Copper nuclei on TiN: what the slope of ln J against η counts

1. Premises and the rate

I count the Cu atoms in a cluster on one active site of the TiN surface, n = 0, 1, 2, …, with n = 0 the free site. The acidic sulfate bath delivers Cu²⁺, and each atom is added by Cu²⁺ + 2e⁻ → Cu, so z = 2. I take the cathodic overpotential as positive, η = E_eq − E > 0, with e the elementary charge, and write

x = zeη/kT.

Φₙ is the excess free energy of the n-cluster at η = 0, relative to n atoms of bulk copper, with Φ₀ = 0. I write φₙ = Φₙ/kT. Attachment to an n-cluster is limited by charge transfer:

attachment frequency: kₙ exp(βx), with 0 ≤ β ≤ 1.

Here β refers to the full charge ze. The free-site density Z₀, the constants kₙ and the Φₙ do not depend on η. Sites are independent, and the bath composition at the surface is fixed.

The equilibrium population is Zₙ* = Z₀ exp(nx − φₙ). Detailed balance then fixes the detachment frequency from n+1 to n as

kₙ exp[φₙ₊₁ − φₙ − (1−β)x].

In the steady state the same flux J (nuclei per area and time) crosses every step, so

J / (kₙ e^{βx} Zₙ*) = Zₙ/Zₙ* − Zₙ₊₁/Zₙ₊₁*.

I sum from n = 0 to a large size M at which clusters are removed from the count. The right side telescopes to 1 − 0, giving

J = Z₀ e^{βx} / S,  S = Σₙ exp(φₙ − nx)/kₙ.

Each term of S is a resistance in series.

2. The theorem, with its average

Let ⟨n⟩ be the mean of n with weights proportional to the terms of S. Differentiating ln J gives

d ln J/dη = (ze/kT)(⟨n⟩ + β).

A second derivative gives

d² ln J/dη² = −(ze/kT)² Var(n) ≤ 0.

So ln J is concave in η. When one resistance dominates S, ⟨n⟩ is its index, the integer critical size Nc, and the slope becomes (ze/kT)(Nc + β). Straight segments therefore require a small variance. The rest of these notes asks when that happens.

Since 0 ≤ β ≤ 1, leaving β out of the analysis of a slope overstates ⟨n⟩ by at most one atom.

3. Dimensional analysis and a model

I take clusters of fixed shape with size-independent interfacial energies, so Φₙ = A n^{2/3}, and I set kₙ = k. The energies A, kT and zeη form two ratios, a = A/kT and x. With β,

J/(Z₀k) = e^{βx} / Σₙ exp(a n^{2/3} − nx).

I let M → ∞; the sum converges for x > 0 because nx outgrows a n^{2/3}. The product Z₀k shifts ln J and leaves its slope alone.

For numbers I use T = 298 K, an assumed A = 0.6 eV and an assumed β = 0.25. These give a = 23.4 and a voltage unit kT/ze = 12.8 mV. The numbers below belong to this model of copper on TiN.

4. Large a: the chain of segments

I hold y = x/a fixed and let a → ∞. The largest term controls the sum, so

(1/a) ln[J/(Z₀k)] → βy − maxₙ(n^{2/3} − ny).

This is a chain of straight segments. Because n^{2/3} is concave, every integer gets a segment. The segments Nc = m and Nc = m+1 meet where their resistances are equal:

ηₘ = (A/ze)[(m+1)^{2/3} − m^{2/3}].

In the model the first three meeting points are
η₀ = 300 mV (sizes 0 and 1),
η₁ = 176 mV (sizes 1 and 2),
η₂ = 148 mV (sizes 2 and 3).
They do not move with temperature if A does not.

At finite a the corners are rounded. Let xₘ = zeηₘ/kT. Near xₘ, keeping the two equal resistances,

⟨n⟩ = m + 1/(1 + e^{x−xₘ}).

The fraction falls from 9/10 to 1/10 over a width 2 ln 9 in x, which is 56.4 mV here. The rounding width in η is proportional to T.

Inside segment m ≥ 1 the leading corrections come from the two neighbours:

⟨n⟩ ≈ m + e^{xₘ−x} − e^{x−xₘ₋₁}.

They cancel at the midpoint. With the segment width wₘ = xₘ₋₁ − xₘ, the variance there is 2e^{−wₘ/2} to leading order.

5. Where the segments disappear

The width follows from a second difference:

wₘ = a[2m^{2/3} − (m+1)^{2/3} − (m−1)^{2/3}]
 = (2a/9) m^{−4/3} [1 + (7/27)m⁻² + …] for large m.

Each end of a segment uses up ln 9 of its width. I therefore put the crossover at wₘ = 2 ln 9, where the two rounded corners meet. The leading large-m form gives the scaling

mₛ = [a/(9 ln 9)]^{3/4} ∝ (A/kT)^{3/4}.

For small m I use the second difference itself. The segment Nc = 1 has a width of 124 mV, more than the corners need. The segment Nc = 2 has 28.4 mV, less than they need. To reach the crossover for Nc = 2 at this temperature, A would have to be 1.19 eV.

The approach from the smooth side gives the same scale. I let the dominant size N grow at fixed σ² = 9N^{4/3}/(2a), the inverse curvature of the exponent. The weights become a Gaussian sampled at integers, and Poisson summation gives

⟨n⟩ − N ≈ −4πσ² exp(−2π²σ²) sin(2πN).

At σ² = 1/(2 ln 9), the crossover above, the amplitude of this ripple is 0.032 atom. The staircase fades exponentially in σ².

6. Small η: capillarity and its corrections

For x → 0 at fixed a, the dominant size is large. Setting the derivative of a n^{2/3} − nx to zero gives

N = (2a/3x)³,  g = 4a³/(27x²) = Nx/2,

where g is the barrier in units of kT. I replace the sum by an integral and substitute n = N(1+s)³. The exponent becomes g(1 − 3s² − 2s³), and dn = 3N(1+s)² ds. Gaussian averages use ⟨s²⟩ = 1/(6g). Through first order in 1/g, the integral carries the factor

1 + (1/6 − 1/3 + 5/36)/g = 1 − 1/(36g).

The three fractions come from s², from the product of 2s with −2gs³, and from 2g²s⁶. Hence

ln[J/(Z₀k)] = βx − 4a³/(27x²) − ½ ln[16πa³/(9x⁴)] + 3x²/(16a³) + …

and

⟨n⟩ = N + 2/x + 3x/(8a³) + …

The term 2/x depends on the attachment law. If kₙ = k n^p for n ≥ 1, the prefactor of S gains N^{−p}, and the correction becomes (2 − 3p)/x. For attachment proportional to surface area, p = 2/3, it vanishes.

At η = 100 mV the barrier is 31.2 kT. The capillary size is N = 8, while the sum with constant k gives ⟨n⟩ = 8.257.

7. Large η: the free site is critical

For x − a ≫ 1 and a ≫ 1 the free site dominates S, and

ln[J/(Z₀k)] = βx − e^{a−x} + …,  ⟨n⟩ = e^{a−x} + …

The slope tends to βze/kT. Here the first attachment controls the rate, and the potential acts through β.

The parameter β has its own crossover, where ⟨n⟩ = β. With the resistances of n = 0 and n = 1 retained and 0 < β < 1, it lies at

x = a + ln(1/β − 1).

In the model this is η = 314 mV. As β → 0 the crossover moves to large η and the final slope goes to zero. As β → 1 the final slope tends to ze/kT, and the detachment frequency loses its dependence on η. In every regime a change of β adds the same constant to the slope in units of ze/kT.

8. Small a: no barrier

At a = 0 the sum is geometric, and

J = Z₀k[e^{βx} − e^{−(1−β)x}].

This is a Butler–Volmer difference between forward and backward steps. Let q = e^{−x} and Liₛ(q) = Σₙ₌₁ qⁿ n^{−s}. Expanding to first order in a at fixed x,

⟨n⟩ = 1/(eˣ − 1) + a[(1−q)Li₋₅⸝₃(q) − q Li₋₂⸝₃(q)] + …

where the subscripts are −5/3 and −2/3. For x ≪ 1 the bracket tends to (2/3)Γ(5/3)x^{−5/3}. The correction is small against the leading 1/x when a³ ≪ x², that is, when g ≪ 1. So g ≈ 1 marks the crossover between barrierless growth and capillarity at small x.

Heating at fixed A and η lowers a and x together. Then g ∝ 1/T falls, and the high-temperature limit is this barrierless one, with ⟨n⟩ → kT/(zeη).

9. Numbers across the regimes

The columns are η in mV, the capillary N, the mean ⟨n⟩, the variance of n, and the inverse slope dη/d log₁₀J in mV per decade. The last four follow from the model of section 3.

η | N | ⟨n⟩ | Var(n) | mV/decade
100 | 8 | 8.26 | 3.11 | 3.48
150 | 2.37 | 2.54 | 0.621 | 10.6
240 | 0.579 | 0.998 | 0.0161 | 23.7
300 | 0.296 | 0.500 | 0.250 | 39.4
400 | 0.125 | 4.14 × 10⁻⁴ | 4.14 × 10⁻⁴ | 118

The third row lies on the Nc = 1 segment, where the slope gives an integer after β is subtracted. The fourth is the corner between sizes 0 and 1, where ⟨n⟩ is close to 1/2 although no cluster contains half an atom. The last row is the charge-transfer limit.

Cluster size, as the mean ⟨n⟩ and as the capillary N, is plotted against η for the model at T = 298 K and A = 0.6 eV, with the meeting points η₀, η₁ and η₂ marked. Between η₁ and η₀ the mean levels off near one atom, while N falls smoothly through this range. Between η₂ and η₁ the mean shows no such plateau at two atoms.

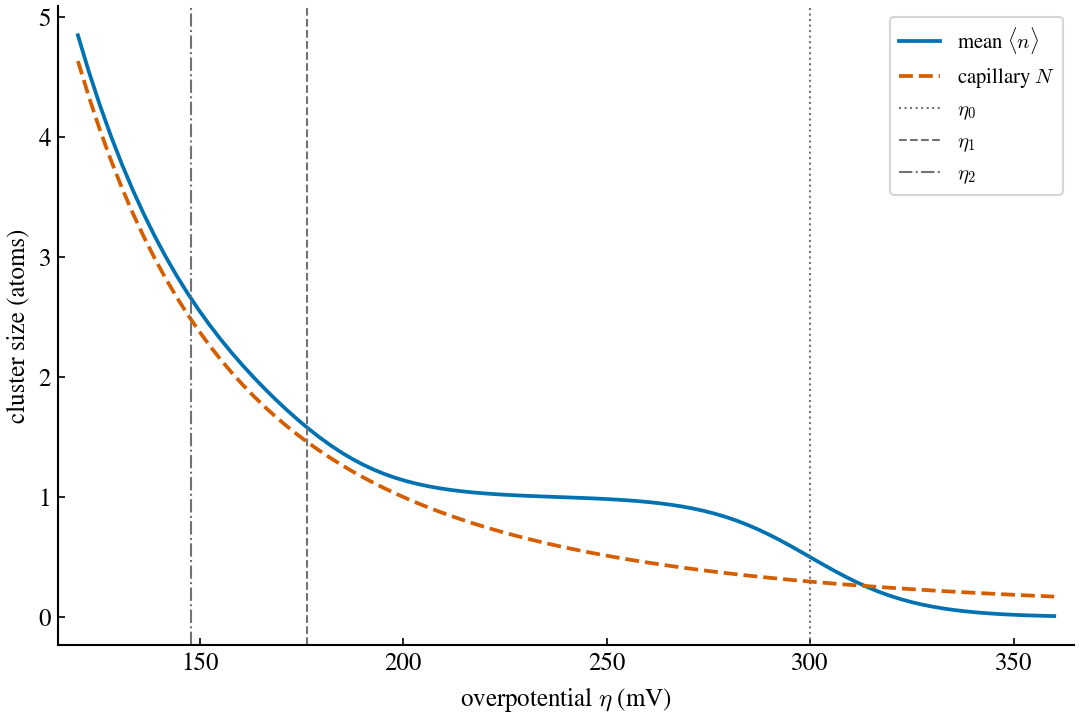

My reading rule follows from the two derivatives in section 2. I subtract β from (kT/ze) d ln J/dη to obtain ⟨n⟩, then use the curvature to obtain Var(n). A variance much smaller than 1 means that ⟨n⟩ is close to one integer, and that integer is the critical size. Otherwise the slope reports an average over several cluster sizes.